## Line-edge roughness on a mesh: recursion and aliased spectrum

**Problem.** I model one edge of an EUV-resist line as a displacement $x(y)$ along the line direction $y$. It is a stationary Gaussian process with zero mean and autocorrelation

$$C(r)=\langle x(y)\,x(y+r)\rangle=\sigma^2 e^{-|r|/\Lambda}.$$

The data are:

- correlation length $\Lambda$ = 15 nm
- mesh spacing $\Delta$ = 1 nm, with nodes at $y_n=n\Delta$
- rms displacement $\sigma$ = 1.5 nm, an assumed model parameter

I want:

1. a recursion that generates the node values $x_n$ with the correct joint statistics, and its coefficients;
2. the spectrum of the node values, compared with that of the continuous edge at $k=0$ and $k=\pi/\Delta$;
3. the variance, and the rms step between neighbouring nodes, that are lost if I instead cut the continuous spectrum off at $|k|=\pi/\Delta$.

My spectral convention is $S(k)=\int_{-\infty}^{\infty}C(r)e^{-ikr}\,dr$, two-sided, so that $C(r)=\int_{-\infty}^{\infty}S(k)e^{ikr}\,dk/2\pi$. The units of $S$ are nm³.

## Solution

**1. Recursion.** I set $a=e^{-\Delta/\Lambda}$, draw $x_0$ from a normal distribution with zero mean and variance $\sigma^2$, and iterate

$$x_{n+1}=a\,x_n+\sigma\sqrt{1-a^2}\;\xi_n .$$

The $\xi_n$ are unit normals, independent of each other and of $x_0$. If $\langle x_n^2\rangle=\sigma^2$, then

$$\langle x_{n+1}^2\rangle=a^2\sigma^2+(1-a^2)\sigma^2=\sigma^2,$$

so the variance is the same at every node. Iterating $m$ times gives $x_{n+m}=a^m x_n$ plus noise independent of $x_n$. Hence

$$\langle x_n x_{n+m}\rangle=\sigma^2a^{m}=\sigma^2e^{-m\Delta/\Lambda}=C(m\Delta),\qquad m\ge 0.$$

A zero-mean Gaussian vector is fixed by its covariances. The recursion therefore has the same joint distribution as the continuous edge read at the nodes, with no discretisation error.

Here $\Delta/\Lambda$ = 0.06667, which gives $a$ = 0.93551. The noise amplitude is $\sigma\sqrt{1-a^2}$ = 0.530 nm.

**2. Spectrum.** For the continuous edge, the transform of $C$ is a Lorentzian:

$$S(k)=2\sigma^2\int_0^\infty e^{-r/\Lambda}\cos(kr)\,dr=\frac{2\sigma^2\Lambda}{1+k^2\Lambda^2}.$$

For the nodes, I define the spectrum with the same units and sum two geometric series:

$$S_\Delta(k)=\Delta\sum_{m=-\infty}^{\infty}C(m\Delta)e^{-ikm\Delta}
=\sigma^2\Delta\left[1+2\,\mathrm{Re}\,\frac{ae^{ik\Delta}}{1-ae^{ik\Delta}}\right]
=\frac{\sigma^2\Delta\,(1-a^2)}{1-2a\cos k\Delta+a^2}.$$

To connect the two, I split the inverse transform of $S$ into intervals of length $2\pi/\Delta$. A shift of $k$ by $2\pi j/\Delta$ leaves $e^{ikm\Delta}$ unchanged, so

$$C(m\Delta)=\int_{-\pi/\Delta}^{\pi/\Delta}\left[\sum_{j=-\infty}^{\infty}S\!\left(k+\frac{2\pi j}{\Delta}\right)\right]e^{ikm\Delta}\,\frac{dk}{2\pi}.$$

The terms of the bracket fall as $1/j^2$, so it converges uniformly to a continuous periodic function. Its Fourier coefficients are $\Delta\,C(m\Delta)$, which are absolutely summable. The bracket therefore equals its Fourier series at every $k$:

$$S_\Delta(k)=\sum_{j=-\infty}^{\infty}\frac{2\sigma^2\Lambda}{1+(k+2\pi j/\Delta)^2\Lambda^2}.$$

All terms are positive, so $S_\Delta(k)>S(k)$ at every $k$.

At $k=0$ the closed form reduces to $S_\Delta(0)=\sigma^2\Delta\coth(\Delta/2\Lambda)$ = 67.525 nm³, against $S(0)=2\sigma^2\Lambda$ = 67.500 nm³. The relative excess is 0.0370 %.

At $k=\pi/\Delta$ = 3.14 nm⁻¹ it reduces to $S_\Delta=\sigma^2\Delta\tanh(\Delta/2\Lambda)$ = 0.0750 nm³, against $S$ = 0.0304 nm³. The ratio is 2.47. It exceeds 2 because the terms $j=0$ and $j=-1$ are equal there and the others add to them.

The node spectrum $S_\Delta(k)$ is compared with the continuous spectrum $S(k)$ in the plot, up to $k=\pi/\Delta$, for $\Lambda$ = 15 nm, $\Delta$ = 1 nm and $\sigma$ = 1.5 nm. The curves are nearly indistinguishable at small $k$ and separate towards $\pi/\Delta$, where $S_\Delta$ levels off while $S$ keeps falling.

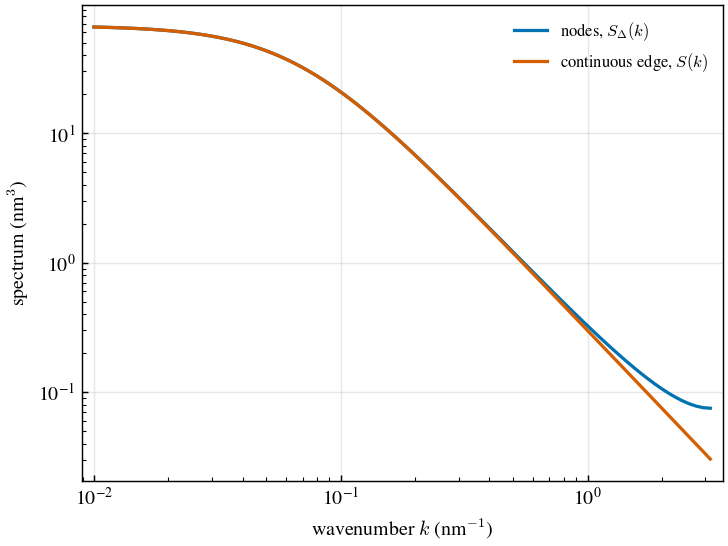

**3. Cutting the spectrum off.** Suppose I keep $S(k)$ for $|k|<\pi/\Delta$ and set it to zero beyond. The variance becomes

$$\sigma_c^2=\int_{-\pi/\Delta}^{\pi/\Delta}S(k)\,\frac{dk}{2\pi}=\frac{2\sigma^2}{\pi}\arctan\frac{\pi\Lambda}{\Delta}.$$

The lost share of the variance is $1-\sigma_c^2/\sigma^2$ = 1.35 %.

For the step between neighbours, the recursion gives

$$\langle(x_{n+1}-x_n)^2\rangle=2C(0)-2C(\Delta)=2\sigma^2(1-a),$$

an rms step of 0.539 nm. With the cut spectrum, I put $\theta=k\Delta$ and $\lambda=\Lambda/\Delta$:

$$\langle(x_{n+1}-x_n)^2\rangle_c=\int_{-\pi/\Delta}^{\pi/\Delta}2(1-\cos k\Delta)\,S(k)\,\frac{dk}{2\pi}
=\frac{4\sigma^2\lambda}{\pi}\int_0^{\pi}\frac{1-\cos\theta}{1+\lambda^2\theta^2}\,d\theta .$$

Numerical integration gives an rms step of 0.472 nm. The mean-square step has lost 23.4 %, a larger share than the variance, since the weight $1-\cos k\Delta$ suppresses small $k$.

**Result.** For this model edge, I use

$$x_{n+1}=a\,x_n+s\,\xi_n,$$

with $a$ = 0.93551 and $s$ = 0.530 nm, starting from a normal $x_0$ of standard deviation 1.5 nm. The aliased terms in $S_\Delta$ supply the variance and the node-to-node steps that the cut spectrum loses.